\section{Void profile at pinch-off in line-of-sight deposition}

A dielectric film deposited over parallel metal lines grows on the line tops, on the sidewalls and on the trench floor. When the two sidewall films touch at the mouth of the trench, they enclose a void. This page derives the flat-film thickness at which the mouth closes and the shape of the void at that moment. For a trench of width $s$, the mouth closes when the flat film has thickness $s$, and the open width at depth $z$ below the mouth is then $sz/\sqrt{z^2+s^2}$, down to the top of the bottom deposit.

\subsection{Premises and conventions}

The trench is rectangular, with width $s$ and depth $h\ge s$, and is infinitely long in the $y$ direction. The coordinate $x$ runs across it, from the left wall at $x=0$ to the right wall at $x=s$. The coordinate $z$ is measured \emph{downward} from the mouth, which is the plane of the line tops. The mouth is at $z=0$ and the original floor at $z=h$. The derivation uses five premises.

\begin{enumerate}
\item \textbf{Cosine flux.} The source is uniform along $x$ and $y$. Through a horizontal plane above the lines, the number of particles arriving per unit area, time and solid angle is $(J/\pi)\cos\vartheta$, where $\vartheta$ is the angle from the vertical and $J$ is the total arrival rate per unit area.
\item \textbf{Straight flight.} Particles do not collide inside the trench.
\item \textbf{Unit sticking.} Each particle stays where it first lands. There is no re-emission and no surface diffusion.
\item \textbf{Uniform film density.} Each particle adds the same film volume wherever it lands, so the local growth rate is proportional to the local arrival rate.
\item \textbf{Frozen view factors.} The arrival rate at each surface point, relative to that on the line tops, keeps the value it has in the empty trench. The film thickness is laid off along the normal of the original surface. Where two films laid off in this way overlap, the region counts as filled once.
\end{enumerate}

Let $T$ be the film thickness on the flat line tops. The view factor $v$ of a surface point is its arrival rate divided by $J$. By premises 4 and 5, the film thickness at that point is $vT$. This holds even if $J$ varies in time, because $v$ does not.

\subsection{From three dimensions to the cross-section}

Let $\boldsymbol\omega$ be a unit vector pointing from the surface towards the source. By premise 1, a plane perpendicular to the beam receives $J/\pi$ particles per unit area, time and solid angle. A surface element with outward normal $\mathbf n$ presents the fraction $\mathbf n\cdot\boldsymbol\omega$ of its area to that beam, so
\begin{equation}
v=\frac1\pi\int_{\text{visible}}\mathbf n\cdot\boldsymbol\omega\,d\Omega .
\label{eq:three}
\end{equation}
The integral covers directions in which the element faces the source and the path is unobstructed.

Write $\beta$ for the angle between $\boldsymbol\omega$ and the cross-sectional plane, and $\theta$ for the angle of its projection in that plane, measured from the upward vertical towards $+x$. With components ordered as $x$, $y$, upward,
\begin{equation}
\boldsymbol\omega=(\cos\beta\sin\theta,\ \sin\beta,\ \cos\beta\cos\theta),
\qquad d\Omega=\cos\beta\,d\beta\,d\theta .
\end{equation}
All surface normals lie in the cross-sectional plane. Hence $\mathbf n\cdot\boldsymbol\omega=\cos\beta\,(\mathbf n\cdot\mathbf e)$, where $\mathbf e=(\sin\theta,0,\cos\theta)$.

The trench looks the same at every $y$. A ray is therefore blocked precisely when its projection onto the cross-section is blocked, and visibility depends on $\theta$ but not on $\beta$. The integral over $\beta$ separates:
\begin{equation}
\int_{-\pi/2}^{\pi/2}\cos^2\beta\,d\beta=\frac\pi2
\quad\Longrightarrow\quad
v=\frac12\int_{\text{visible}}\mathbf n\cdot\mathbf e(\theta)\,d\theta .
\label{eq:two}
\end{equation}
This is the two-dimensional form of the cosine flux. On a line top the normal points upward and the whole range $-\pi/2<\theta<\pi/2$ is visible, which gives
\begin{equation}
v_{\text{top}}=\frac12\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta=1,
\end{equation}
as the definition of $v$ requires.

\subsection{View factor of the sidewall}

Take a point on the left wall at depth $z>0$. Its normal points along $+x$, so $\mathbf n\cdot\mathbf e=\sin\theta$. A ray leaving this point upward at angle $\theta$ crosses the mouth plane at $x=z\tan\theta$. It reaches the source if this crossing lies between $0$ and $s$; otherwise it meets the opposite wall first. The visible range is therefore
\begin{equation}
0<\theta<\theta_m,\qquad \tan\theta_m=\frac sz,
\qquad \cos\theta_m=\frac{z}{\sqrt{z^2+s^2}} .
\end{equation}
Equation \eqref{eq:two} then gives
\begin{equation}
v_w(z)=\frac12\int_0^{\theta_m}\sin\theta\,d\theta
=\frac12\left(1-\frac{z}{\sqrt{z^2+s^2}}\right).
\label{eq:wall}
\end{equation}
By mirror symmetry the right wall has the same view factor. The depth $h$ does not appear, because no particle arrives from below under unit sticking.

As $z\to0^+$, $v_w\to1/2$. A wall point just below the mouth sees half of the directions that a line top sees, and it grows at half the rate.

\subsection{Closure of the mouth}

Each wall carries a film of thickness $v_wT$. Until the films touch, the open width at depth $z$ is
\begin{equation}
w(z,T)=s-2v_w(z)T
=s-T\left(1-\frac{z}{\sqrt{z^2+s^2}}\right).
\label{eq:open}
\end{equation}
Setting $w=0$ gives the flat thickness at which the wall films would meet at depth $z$:
\begin{equation}
T_c(z)=\frac{s}{1-z/\sqrt{z^2+s^2}} .
\end{equation}
The ratio $z/\sqrt{z^2+s^2}$ starts at zero and increases with $z$, since its derivative is $s^2/(z^2+s^2)^{3/2}>0$. Thus $T_c$ is smallest at the mouth, and contact occurs there first:
\begin{equation}
T_{\text{pinch}}=\lim_{z\to0^+}T_c(z)=s .
\label{eq:pinch}
\end{equation}
Two films, each growing at half the flat rate, together fill the width $s$ when the flat film reaches $s$.

\subsection{Void profile}

Inserting $T=s$ into equation \eqref{eq:open} cancels the constant terms and leaves
\begin{equation}
\boxed{\,w(z)=\frac{s\,z}{\sqrt{z^2+s^2}}=s\cos\theta_m(z)\,}
\label{eq:profile}
\end{equation}
for depths above the bottom deposit. Two features of the shape follow directly.

\textbf{Tip.} For $z\to0$, $w/z\to1$. Each wall surface recedes from the centre line by $z/2$ at depth $z$, so it makes an angle $\arctan(1/2)$ with the vertical. The void begins as a wedge with a full opening angle of 53.1 degrees, whatever the value of $s$.

\textbf{Widening.} The width increases with depth and tends to $s$ for $z\gg s$. At $z=s$ it equals $s/\sqrt2$.

The void profile at pinch-off is compared with its two limits, the tip wedge $w=z$ and the full trench width $w=s$. Depth and width are both given in units of $s$, so the same curve holds for every trench, down to the top of its bottom deposit. The profile follows the wedge near the mouth, falls below both limits around their crossing at $z=s$, and approaches the trench width at greater depth.

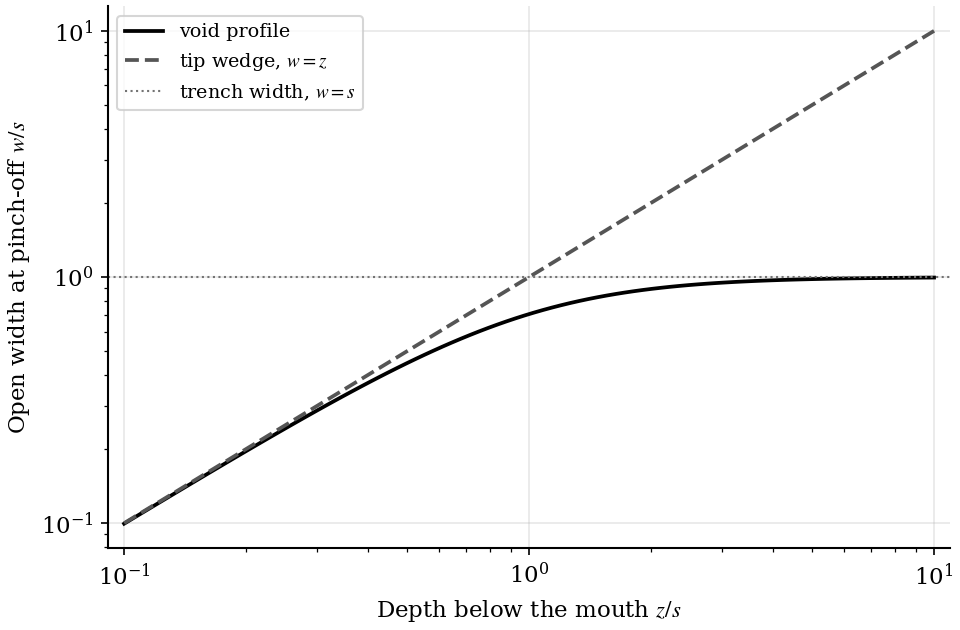

\subsection{Where the bottom deposit begins}

A floor point at position $x$ has an upward normal, so $\mathbf n\cdot\mathbf e=\cos\theta$. A ray from it crosses the mouth plane at $x+h\tan\theta$, which must lie between $0$ and $s$. The limits are $\tan\theta=-x/h$ and $\tan\theta=(s-x)/h$. The integral of the cosine is the sine, and the floor thickness at pinch-off, $b=sv_b$, is
\begin{equation}
b(x)=\frac s2\left[\frac{x}{\sqrt{x^2+h^2}}+\frac{s-x}{\sqrt{(s-x)^2+h^2}}\right].
\label{eq:floor}
\end{equation}
The function $g(x)=x/\sqrt{x^2+h^2}$ has second derivative $-3h^2x/(x^2+h^2)^{5/2}$, which is negative for $x>0$. The sum $g(x)+g(s-x)$ is therefore concave and symmetric about $x=s/2$, and its maximum lies at the centre. The top of the bottom deposit is at depth
\begin{equation}
z_c=h-b(s/2)=h-\frac{s^2}{2\sqrt{s^2/4+h^2}} .
\label{eq:top}
\end{equation}
Since $b(s/2)<s^2/(2h)\le s/2$, this depth is positive. For $0<z\le z_c$ the whole width $w(z)$ is open, and equation \eqref{eq:profile} describes the void.

\subsection{Area of the void}

The cross-sectional area follows by adding vertical columns. Solving $x=(s-w(z))/2$ for $z$ gives the depth of the left wall film's surface at position $x$:
\begin{equation}
\zeta(x)=\frac{s(s-2x)}{2\sqrt{x(s-x)}},\qquad 0<x\le s/2 .
\end{equation}
At position $x$ the void extends from $\zeta(x)$ down to $h-b(x)$, provided that $G(x)=h-b(x)-\zeta(x)$ is positive.

The function $G$ tends to $-\infty$ as $x\to0$ and equals $z_c>0$ at $x=s/2$. Its slope is positive throughout: differentiation gives $-\zeta'(x)=s^3/[4(x(s-x))^{3/2}]\ge2$, whereas $b'(x)\le s/(2h)\le1/2$. Hence $G$ has a single zero $x_j$, where the wall film meets the floor film. Mirror symmetry gives $A=2\int_{x_j}^{s/2}G\,dx$.

The two antiderivatives needed are
\begin{align}
\int\zeta\,dx&=s\sqrt{x(s-x)},\\
\int b\,dx&=\frac s2\left[\sqrt{x^2+h^2}-\sqrt{(s-x)^2+h^2}\right].
\end{align}
The second vanishes at $x=s/2$, and the first equals $s^2/2$ there. Therefore
\begin{equation}
\begin{split}
A={}&h(s-2x_j)-s^2+2s\sqrt{x_j(s-x_j)}\\
&-s\left[\sqrt{(s-x_j)^2+h^2}-\sqrt{x_j^2+h^2}\right].
\end{split}
\label{eq:area}
\end{equation}

\textbf{Check by particle balance.} Integrating the view factors over the empty trench gives
\begin{equation}
2\int_0^h v_w\,dz+\int_0^s v_b\,dx
=\left(h+s-\sqrt{h^2+s^2}\right)+\left(\sqrt{h^2+s^2}-h\right)=s .
\end{equation}
All particles that enter through the mouth are accounted for. At $T=s$ the areas of the separate wall and floor films add up to $s^2$. The wall and floor films overlap in the two bottom corners, and this overlap is counted twice in the sum. The filled area is thus smaller than $s^2$, and
\begin{equation}
A>s(h-s).
\label{eq:bound}
\end{equation}

\subsection{Illustration: SiCOH over Ru lines}

Consider a SiCOH film deposited over Ru lines that are 15 nm apart and 45 nm tall, with the five premises taken as the model of the deposition. The trench has $s=15$ nm and $h=45$ nm.

By equation \eqref{eq:pinch}, the mouth closes when the film on the line tops is 15 nm thick. Equation \eqref{eq:profile} gives the open width, and $(s-w)/2$ gives the film thickness on each wall:

\begin{center}
\begin{tabular}{ccc}
\hline
Depth $z$ (nm) & Open width $w$ (nm) & Film on each wall (nm)\\
\hline
5 & 4.74 & 5.13\\
15 & 10.6 & 2.20\\
25 & 12.9 & 1.07\\
35 & 13.8 & 0.606\\
\hline
\end{tabular}
\end{center}

The floor film is 2.47 nm thick at the centre, so the profile applies down to $z_c=42.5$ nm, where the open width is 14.1 nm. The wall and floor films meet at $x_j=0.425$ nm from each original wall. Equation \eqref{eq:area} then gives a void area of 451.9 nm$^2$, above the bound $s(h-s)=450.0$ nm$^2$ from equation \eqref{eq:bound}. In this model the void takes up 67.0 percent of the original trench cross-section at pinch-off.